Critical contact angle between the Wenzel and Cassie states on a patterned wafer

1. Statement

A wafer carries a periodic pattern of flat-topped features whose tops lie in one plane. The tops occupy the fraction f of the projected area, with 0 < f < 1. The roughness ratio r is the true area of the solid (tops, walls and floor together) divided by the projected area. A liquid of surface tension γ covers the pattern. Its Young angle θ is the contact angle on a flat sample of the same solid, measured through the liquid.

Two states are compared. In the Wenzel state the liquid fills the recesses and touches the whole solid surface. In the Cassie state it touches the tops and spans the openings with flat liquid–gas interfaces in the plane of the tops, so that the recesses hold gas.

Under premises P1 to P4 below, the Cassie state has the lower surface free energy if and only if

cos θ < cos θc = −(1 − f)/(r − f),   (1)

that is, if θ exceeds the critical angle θc. The Wenzel state has the lower energy for θ < θc, and the energies are equal at θ = θc. The critical angle lies strictly between π/2 and π. With premise P5 the same criterion ranks the two states of a drop of fixed volume.

For parallel fins with vertical walls, of height h and separated by gaps of width s, the critical angle is given by

cos θc = −s/(s + 2h),   (2)

whatever the width of the fins. With premise P6, and at equal liquid and gas pressures, the Cassie state between fins is a local minimum of the energy for θ > π/2. It is therefore metastable in the range π/2 < θ < θc.

2. Premises and conventions

P1. The solid is rigid. Apart from the tops, its surface lies below the plane of the tops and bounds recesses of nonzero depth.

P2. The temperature is fixed. The solid–gas, solid–liquid and liquid–gas interfaces have constant free energies per area, γSG, γSL and γ, with γ > 0. The solid is chemically uniform, so that tops, walls and floor share the same values. The model assigns no energy to edges or contact lines and no interaction to neighbouring interfaces. Wetting of the flat solid is partial: |γSG − γSL| < γ.

P3. The liquid is incompressible and does not evaporate, and gravity is left out. The gas in the recesses communicates with the surroundings and stays at their pressure when liquid enters.

P4. The liquid forms a layer with a flat outer surface and is at the pressure of the gas. Section 5 replaces this premise by P5, and sections 7 and 8 replace it by P6.

P5. A drop is a spherical cap, and the pattern outside its base is dry. The drop is taken in the limit in which its dimensions are large compared with the period and the depth of the pattern. Its base then has the energy per area of the period average, and the liquid in the recesses is not counted in its volume. The rim of the base moves freely.

P6. Between two fins the meniscus is a circular arc, uniform along the fins, with both contact lines at the same depth. The liquid is supplied from a reservoir whose pressure exceeds that of the gas by a fixed amount Δp. The fins satisfy h ≥ s/2.

The Young angle is fixed by Young's equation,

γ cos θ = γSG − γSL.   (3)

By P2 this equation has one solution with 0 < θ < π. Angles in formulas are in radians. The cosine decreases throughout this interval, so an inequality between angles is reversed when it is written for their cosines.

3. Energies of the two states

All energies in this section are per unit projected area. In that unit the tops have area f, the walls and floor together have area r − f, and the openings between the tops have area 1 − f.

The dry pattern is the reference. Its whole solid surface touches gas, so its energy is

G₀ = r γSG.

In the Wenzel state the whole solid surface touches liquid, and no liquid–gas interface remains in the pattern:

GW = r γSL.

In the Cassie state there are three contributions. The tops touch liquid, the walls and floor touch gas, and a flat liquid–gas interface closes each opening:

GC = f γSL + (r − f) γSG + (1 − f) γ.

The outer surface of the layer is omitted from both expressions. Filling the recesses moves that surface toward the wafer without changing its area, so it contributes equally to both states. The transfer of liquid does no net pressure work, because liquid and gas are at the same pressure by P4. The gas leaves without compression by P3. The interfacial terms therefore make up the whole difference in free energy.

Subtract G₀ and replace γSL − γSG by −γ cos θ, according to (3). For the Wenzel state,

gW = GW − G₀ = r (γSL − γSG) = −γ r cos θ.   (4)

For the Cassie state the term (r − f) γSG cancels against the same part of G₀, which leaves

gC = GC − G₀ = f (γSL − γSG) + (1 − f) γ = γ (1 − f − f cos θ).   (5)

The change in energy on passing from the Cassie state to the Wenzel state is

Δg = gW − gC = −γ [(1 − f) + (r − f) cos θ].   (6)

The first term in the bracket comes from removing the liquid–gas interfaces over the openings. The second comes from wetting the walls and the floor.

4. Proof of the criterion

The sign of r − f is needed first. Every vertical line that misses the tops meets the walls or the floor, so the projection of these surfaces covers the area 1 − f. Projection multiplies the area of a surface element by the magnitude of the cosine of its tilt, which is at most 1. By P1 the surface descends from the tops into the recesses, so a part of it is tilted and loses area in projection. Hence

r − f > 1 − f > 0,   (7)

and in particular r > 1.

The Cassie state has the lower energy when Δg > 0. Since γ is positive, (6) turns this condition into

(1 − f) + (r − f) cos θ < 0.

Subtract 1 − f and divide by r − f. The divisor is positive by (7), so the direction of the inequality is kept:

cos θ < −(1 − f)/(r − f).

Each step can be reversed, so the condition is both necessary and sufficient. This proves (1). With the definition of θc, equation (6) becomes

Δg = γ (r − f)(cos θc − cos θ),   (8)

which vanishes at θ = θc and is negative for θ < θc.

By (7) the ratio (1 − f)/(r − f) lies strictly between 0 and 1. Thus −1 < cos θc < 0, and π/2 < θc < π. It follows that for θ ≤ π/2 the Wenzel state has the lower energy on every pattern that satisfies the premises.

The dependence on the pattern follows by differentiation:

∂(cos θc)/∂r = (1 − f)/(r − f)²,

∂(cos θc)/∂f = (r − 1)/(r − f)².

Both derivatives are positive. The critical angle therefore falls when r increases at fixed f, and when f increases at fixed r. At fixed f it tends to π as r → 1 and to π/2 as r → ∞.

5. A drop of fixed volume

A drop can change its base area and its outer surface when it changes state, so its total energy has to be compared. Let the cap have radius of curvature R and apparent contact angle φ, and write c = cos φ, with −1 < c < 1. Measured from the centre of the sphere, the cap extends from the height Rc to the height R. Its base has area πR²(1 − c²), and its curved surface has area 2πR²(1 − c). Summing circular slices of area π(R² − y²) over the height y gives the volume

V = (π/3) R³ (1 − c)² (2 + c).   (9)

Let g be the energy per area of the base, equal to gW or gC, and define k = −g/γ. From (4) and (5),

kW = r cos θ,   kC = f (1 + cos θ) − 1.   (10)

The energy of the drop relative to the dry wafer is the sum of the terms for the curved surface and the base:

E = γπR² [2(1 − c) − k (1 − c²)].

Eliminate R with (9) and cancel the common factor 1 − c. The result is

E = γ (9πV²)^(1/3) e(c, k),

e(c, k) = [2 − k (1 + c)]/D,   D = (1 − c)^(1/3) (2 + c)^(2/3).   (11)

The logarithmic derivative of D with respect to c is

−1/[3(1 − c)] + 2/[3(2 + c)] = −c/[(1 − c)(2 + c)].

The quotient rule then gives

∂e/∂c = [−k (1 − c)(2 + c) + 2c − kc (1 + c)]/[(1 − c)(2 + c) D]

= 2(c − k)/[(1 − c)(2 + c) D].   (12)

The denominator is positive. For −1 < k < 1 the energy therefore falls with c up to c = k and rises beyond it, so the minimum lies at cos φ = k. With (10) this is the Wenzel relation cos φW = r cos θ in one state and the Cassie relation cos φC = f (1 + cos θ) − 1 in the other. For a flat surface, r = 1, it returns φ = θ. At the minimum,

e(k, k) = (1 − k)^(2/3) (2 + k)^(1/3) = (2 − 3k + k³)^(1/3).   (13)

Because 0 < f < 1 and −1 < cos θ < 1, the number kC lies between −1 and 1, so a Cassie cap of least energy exists. The number kW can lie outside this interval, and the following comparison covers that case too. At fixed shape, (11) gives

∂e/∂k = −(1 + c)/D < 0.

If kW > kC, the Wenzel cap with the shape of the best Cassie cap has a lower energy than that Cassie cap. If kW < kC, every Wenzel cap has a higher energy than the Cassie cap of the same shape, and hence a higher energy than the best Cassie cap. The state with the larger k, which is the state with the smaller g, thus has the lower total energy. This is the comparison made in section 4, and (1) holds for the drop.

At θ = θc the two apparent angles coincide. Substituting cos θc in either member of (10) gives their common value φ*:

cos φ* = −r (1 − f)/(r − f).   (14)

6. Parallel fins

Consider long fins of width w and height h, with vertical walls, standing on a flat floor and separated by gaps of width s. The pitch is Λ = w + s. Per unit length of fin, one period contains a top of area w, two walls of area h each and a floor of area s. Therefore

f = w/Λ,   r = (w + 2h + s)/Λ = 1 + 2h/Λ.   (15)

It follows that 1 − f = s/Λ and r − f = (s + 2h)/Λ. The pitch cancels in the ratio of these quantities, and (1) becomes (2). The fin width drops out because the tops are wet in both states.

The criterion can also be solved for the geometry. For θ > π/2 the number −cos θ is positive, and the Cassie condition reads (s + 2h)(−cos θ) > s. Collecting the terms in s and dividing by −2s cos θ gives

h/s > −(1 + cos θ)/(2 cos θ).   (16)

At a given Young angle above π/2, the Cassie state has the lower energy when the aspect ratio of the gap exceeds this bound.

7. Local stability between fins

Equation (1) compares two end states. To find whether the Cassie state is stable against small displacements, let the meniscus move as allowed by P6. Its contact lines lie at a depth z ≥ 0 below the tops. At the walls its tangent makes an angle ψ with the horizontal, with |ψ| < π/2, counted positive when the liquid bulges toward the floor.

The arc has chord s, radius s/(2 sin ψ) and central angle 2ψ. Its length L, and the signed area A between arc and chord, found as a sector minus a triangle, are

L = s ψ/sin ψ,   A = s² (ψ − sin ψ cos ψ)/(4 sin²ψ).   (17)

At ψ = 0 these expressions are read as their limits, L = s and A = 0. The middle of the arc lies (s/2) tan(ψ/2) below the contact lines. This sag is less than s/2, so by P6 a meniscus attached at z = 0 clears the floor.

Let Ω be the free energy of one gap per unit length, measured from the flat Cassie state z = 0, ψ = 0. It contains the extra liquid–gas area, the two wetted strips of wall, and the work −Δp times the volume of liquid below the plane of the tops:

Ω = γ (L − s) − 2γ z cos θ − Δp (s z + A).   (18)

Differentiating (17) gives

dL/dψ = s (sin ψ − ψ cos ψ)/sin²ψ,

dA/dψ = s² (sin ψ − ψ cos ψ)/(2 sin³ψ).

Consequently

∂Ω/∂ψ = s [(sin ψ − ψ cos ψ)/sin³ψ] (γ sin ψ − s Δp/2),   (19)

∂Ω/∂z = −2γ cos θ − s Δp.   (20)

The square bracket in (19) is even in ψ, tends to 1/3 at ψ = 0, and is positive for 0 < ψ < π/2 because tan ψ > ψ there. For |Δp| < 2γ/s the energy is therefore least at the angle given by

sin ψ = s Δp/(2γ),   (21)

which is the Young–Laplace law for the arc. The derivative (20) is independent of z and ψ. It is positive, so that the contact lines are held at the top edges, when

Δp < Δp* = −2γ cos θ/s.   (22)

For Δp > Δp* the energy falls as the contact lines descend.

Now set Δp = 0. The meniscus is flat by (21), and a descent through the full height changes Ω by −2γh cos θ. On contact with the floor, a liquid–gas interface and a dry floor are replaced by a wet floor. This changes Ω by s (γSL − γSG − γ) = −γs (1 + cos θ), which is negative. The two changes add up to

−γ [s + (s + 2h) cos θ] = Λ Δg,   (23)

in agreement with (6) and (15). Three regimes follow for the menisci of P6.

For θ < π/2 the energy falls along the entire descent. The Cassie state is unstable, and the gap fills without a barrier.

For π/2 < θ < θc the energy rises at the start of the descent, but the total change (23) is negative. The Cassie state is a local minimum that lies above the Wenzel state, and it is metastable.

For θ > θc the Cassie state is a local minimum and also lies below the Wenzel state.

Which regime holds for a given gap and Young angle? The plot shows θc from (2) against h/s at Δp = 0: the Cassie state has the lower energy above the curve, is unstable below the line θ = π/2, and is metastable in the band between them, which narrows as the gaps deepen. The points mark the fins of section 9, with h/s = 3, at three assumed Young angles, one in each regime.

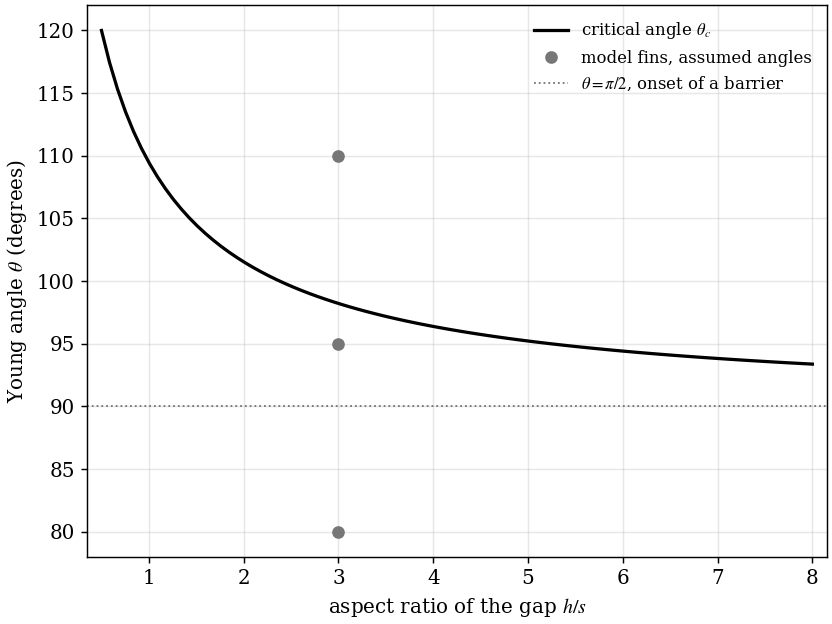

8. Shift of the threshold with pressure

For θ > π/2 and 0 ≤ Δp < Δp*, the Cassie state has z = 0 and the angle ψ of (21). Substituting Δp = 2γ sin ψ/s and (17) in (18) gives its energy,

ΩC = γs [(ψ/sin ψ + cos ψ)/2 − 1].

The Wenzel state has the interfacial energy (23) and holds the liquid volume sh per unit length, so that

ΩW = −γ [s + (s + 2h) cos θ] − 2γh sin ψ.

In the inequality ΩC < ΩW the terms −γs cancel. Dividing by γ (s + 2h) leaves

cos θ < −B/(s + 2h),   B = (s/2)(ψ/sin ψ + cos ψ) + 2h sin ψ.   (24)

As Δp → 0, B tends to s and (2) is recovered. The derivative of B is dB/dψ = 2 cos ψ (h − A/s). It is positive, because the segment of area A lies inside the gap of area sh. An excess pressure in the liquid therefore raises the Young angle that the Cassie state needs in order to have the lower energy.

9. Numerical illustration: water on HF-last silicon fins

The fins have width w = 10 nm, gap s = 20 nm and height h = 60 nm. Water is modelled as a liquid with an assumed surface tension γ = 70 mN/m. The HF-last silicon is modelled as a rigid, uniform solid with an assumed Young angle θ = 80°. The gaps are open at their ends, so that the gas can leave as P3 requires. The results below are those of this model.

The pitch is 30 nm, and (15) gives f = 0.333 and r = 5. Equations (1) and (2) both give

cos θc = −0.143,   θc = 98.2°.

At this Young angle a drop would have the apparent angle φ* = 135.6° in either state, by (14).

At the assumed Young angle, (4) to (6) give

gW = -60.8 mJ/m²,   gC = 42.6 mJ/m²,   Δg = -103.4 mJ/m².

The Wenzel state has the lower energy. The Young angle is also below π/2, so the gaps fill without a barrier. Equation (22) gives Δp* = −1.22 MPa: the pressure of the liquid would have to lie 1.22 MPa below that of the gas to stop the meniscus.

Two further assumed Young angles place the same fins in the other two regimes. At θ = 95°, Δg = -18.2 mJ/m² is still negative, while Δp* = 0.610 MPa is positive. The Cassie state is metastable, and by (16) the fins would have to be taller than 105 nm for it to have the lower energy. At θ = 110°, Δg = 65.1 mJ/m² is positive. The Cassie state then has the lower energy at Δp = 0, and its contact lines stay at the top edges up to Δp* = 2.39 MPa.

With an excess pressure Δp = 0.1 MPa in the liquid, (21) gives sin ψ = 0.0143, and (24) moves the threshold from 98.2° to 98.9°. At that angle Δp* = 1.09 MPa exceeds the applied pressure, as section 8 requires. The assumed Young angle of the model HF-last surface lies 18.2° below the first threshold and 18.9° below the second, and the model fins are in the Wenzel state at both pressures.